# Appendix: Time to slide apart two circular wafers

## A.1 Premises

Two equal, rigid wafers of radius $R$ start concentric and are joined by an incompressible Newtonian layer of viscosity $\eta$ and thickness $h$. The lower wafer is fixed. A constant horizontal force $F$ pulls the upper one along a straight line, while a guide prevents rotation and keeps the gap at $h$. The offset between the centres is $x(t)$, with $x(0)=0$, and the sliding speed is $V=dx/dt$. The coordinate $y$ runs across the pull in the wafer plane, and $z$ is the height above the lower wafer.

The results rest on three further premises.

1. The viscosity is uniform and, unless stated otherwise, constant in time. The liquid does not slip at either wafer.
2. Inertia of the liquid and the wafer, capillary forces and friction in the guide are omitted.
3. The layer fills the overlap region and is treated there, up to the edges, as a parallel shear flow without a pressure gradient. Liquid outside the overlap transmits no force.

The separation time $t_s$ is the time at which the overlap area $A$ reaches zero.

## A.2 The smallest model: one mode and one strip

Under these premises the Stokes equation for the liquid velocity $v(z)$ is $\eta\,d^2v/dz^2=0$, with $v(0)=0$ and $v(h)=V$. Its solution is a single linear mode, $v=Vz/h$. The shear stress is $\eta V/h$ throughout the overlap, so the force balance on the upper wafer is

$$
F=\frac{\eta A(x)}{h}\,\frac{dx}{dt}. \tag{A1}
$$

This mode conserves volume at constant $h$. Per unit width, liquid leaves the overlap past the edge of the fixed wafer at the rate $\int_0^h v\,dz=Vh/2$, and past the trailing edge of the moving wafer at the rate $\int_0^h (V-v)\,dz=Vh/2$. The sum $Vh$ equals the rate at which the overlap volume per unit width shrinks.

Now replace each wafer by one rectangular strip of length $\ell$ along the pull and width $w$ across it. The overlap is $A=w(\ell-x)$, and (A1) integrates to

$$
t(x)=\frac{\eta w}{hF}\left(\ell x-\frac{x^2}{2}\right).
$$

Setting $x=\ell$ gives the separation time, and inverting the quadratic gives the motion:

$$
t_s=\frac{\eta w\ell^2}{2hF},\qquad x(t)=\ell\left(1-\sqrt{1-\frac{t}{t_s}}\right). \tag{A2}
$$

The strip accelerates because the same force acts on a shrinking area. Its separation time is half the time needed to travel the distance $\ell$ at the initial speed.

## A.3 The general statement and the choice of strip

Consider two equal wafers of any convex outline. The line at transverse position $y$ cuts the outline in one chord of length $L(y)$. That chord overlaps its shifted copy over the length $L-x$ while $x<L$, and not at all afterwards. Hence

$$
A(x)=\int \max\{L(y)-x,\,0\}\,dy. \tag{A3}
$$

All chords move at the same speed, so their drag forces add. Equation (A1) gives $t_s=(\eta/hF)\int A\,dx$. The integrand of (A3) is non-negative, so the integrations over $x$ and $y$ may be exchanged. Each chord then contributes $L^2/2$, as the strip did:

$$
t_s=\frac{\eta}{2hF}\int L(y)^2\,dy. \tag{A4}
$$

For a circle, $L^2=4(R^2-y^2)$ on $-R\le y\le R$. The integral is $16R^3/3$, and

$$
\boxed{t_s=\frac{8\eta R^3}{3hF}} \tag{A5}
$$

The reduction to one strip follows from the form of $L^2$. Simpson's rule integrates polynomials up to third degree exactly, and $L^2$ is quadratic in $y$. The rule places nodes at $y=-R,\,0,\,R$, with weights $R/3$, $4R/3$, $R/3$. The two outer chords have zero length, so a single strip remains, with

$$
\ell=2R,\qquad w=\frac{4R}{3}. \tag{A6}
$$

Inserting (A6) into (A2) returns (A5). One shear mode on one strip thus reproduces both the travel $2R$ and the separation time of the circular pair exactly.

The same construction holds for an ellipse with semi-axis $a$ along the pull and $b$ across it. There $L^2=4a^2(1-y^2/b^2)$, and both (A4) and the strip with $\ell=2a$, $w=4b/3$ give $8\eta a^2b/(3hF)$. For a square pulled along a diagonal of length $2R$, the function $L^2=4(R-|y|)^2$ is not a polynomial. Equation (A4) then gives $4\eta R^3/(3hF)$, half the value of the strip (A6).

## A.4 Motion of the circle compared with the strip

Let $u=x/(2R)$ be the fraction of the travel completed. The chords of the circle that still overlap have $|y|<R\sqrt{1-u^2}$, and (A3) becomes

$$
A=2R^2\left(\arccos u-u\sqrt{1-u^2}\right). \tag{A7}
$$

The circle starts with the area $\pi R^2$ and the strip with $8R^2/3$. Averaged over the travel, both areas equal $4R^2/3$. The shrinking of the overlap therefore reduces the separation time of the circles to $4/(3\pi)$, or 0.424, of the time $2\pi\eta R^3/(hF)$ that the same travel would take at the full area.

Define the reduced time $\tau=t/t_s$. Integrating (A1) with (A7) for the circle, and with (A6) for the strip, gives

$$
\tau_{\rm circle}=1+\frac32\,u\arccos u-\frac12\,(2+u^2)\sqrt{1-u^2},\qquad \tau_{\rm strip}=2u-u^2. \tag{A8}
$$

Neither curve contains $\eta$, $h$, $F$ or $R$. Their difference $\Delta=\tau_{\rm circle}-\tau_{\rm strip}$ vanishes at $u=0$ and $u=1$, and its derivatives are

$$
\Delta'=\frac32\left(\arccos u-u\sqrt{1-u^2}\right)-2(1-u),\qquad \Delta''=2-3\sqrt{1-u^2}.
$$

The slope $\Delta'$ starts at $3\pi/4-2>0$, falls until $u=\sqrt5/3$, and then rises to zero at $u=1$. It therefore changes sign once, and $\Delta$ is positive between the end points. The circle reaches each intermediate offset later than the strip, although the two finish together. The largest lag, found from $\Delta'=0$, lies at a travel fraction of 0.386 and amounts to 6.58 % of $t_s$.

How closely does the strip follow the circle over the whole travel? The plot shows the two reduced times (A8) and their difference $\Delta$ against $u$, and it holds for any constant $\eta$, $h$, $F$ and $R$. Both times flatten as the overlap shrinks and the wafer speeds up, while the lag passes through one broad maximum at $u$ = 0.386 and closes at separation.

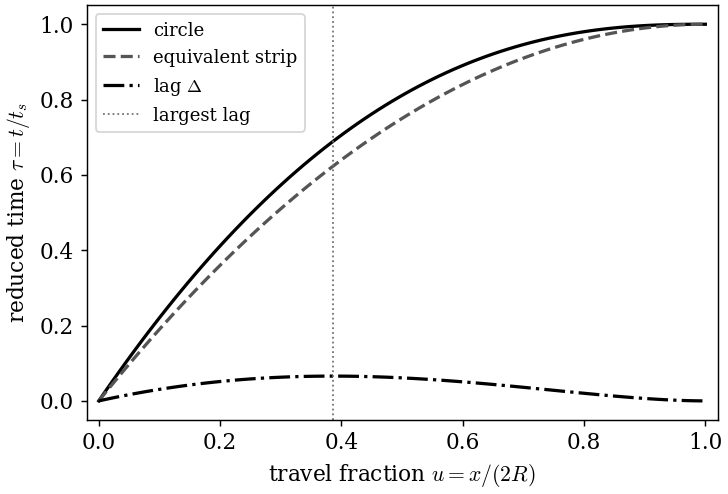

## A.5 A 150 mm pair before and after a tenfold viscosity drop

Take wafers of diameter 150 mm, so that $R$ is 75 mm. The model layer has an assumed thickness of 25 µm and an assumed initial viscosity $\eta_1$ of 1000 Pa s, and the assumed force is 25 N. The drop lowers the viscosity to $\eta_2=\eta_1/10$, or 100 Pa s, with $R$, $h$ and $F$ unchanged. The equivalent strip is 150 mm long and 100 mm wide.

Equation (A5) gives a separation time of 1800 s before the drop and 180 s after it. The times to reach a given offset follow from (A8):

| $u$ | Offset (mm) | Circle, before (s) | Strip, before (s) | Circle, after (s) | Strip, after (s) |
|---|---|---|---|---|---|
| 1/4 | 37.5 | 892.4 | 787.5 | 89.24 | 78.75 |
| 1/2 | 75.0 | 1460.0 | 1350.0 | 146.00 | 135.00 |
| 3/4 | 112.5 | 1738.1 | 1687.5 | 173.81 | 168.75 |
| 1 | 150.0 | 1800.0 | 1800.0 | 180.00 | 180.00 |

The initial speed of the circular wafer, $hF/(\pi\eta R^2)$, rises from 35.4 µm/s to 354 µm/s. In both runs the strip starts faster than the circle by the factor $3\pi/8$. The first half of the travel takes 81.1 % of the separation time for the circle and three quarters of it for the strip. The work done by the force is $2RF$, or 3.75 J, at either viscosity.

If the viscosity changes during sliding but stays uniform, (A1) still separates, and the condition for separation becomes

$$
\int_0^{t_s}\frac{dt}{\eta(t)}=\frac{8R^3}{3hF}.
$$

Because the right side is the same for circle and strip, the two separate together for a viscosity prescribed as a function of time. For a sudden tenfold drop at a time $t_d$ during the run,

$$
t_s=t_d+\frac{t_1-t_d}{10},
$$

where $t_1$ is the separation time at the constant viscosity $\eta_1$. A drop at the moment when the circular wafer has covered half its travel gives a total of 1494 s, compared with 180 s when the drop precedes the pull.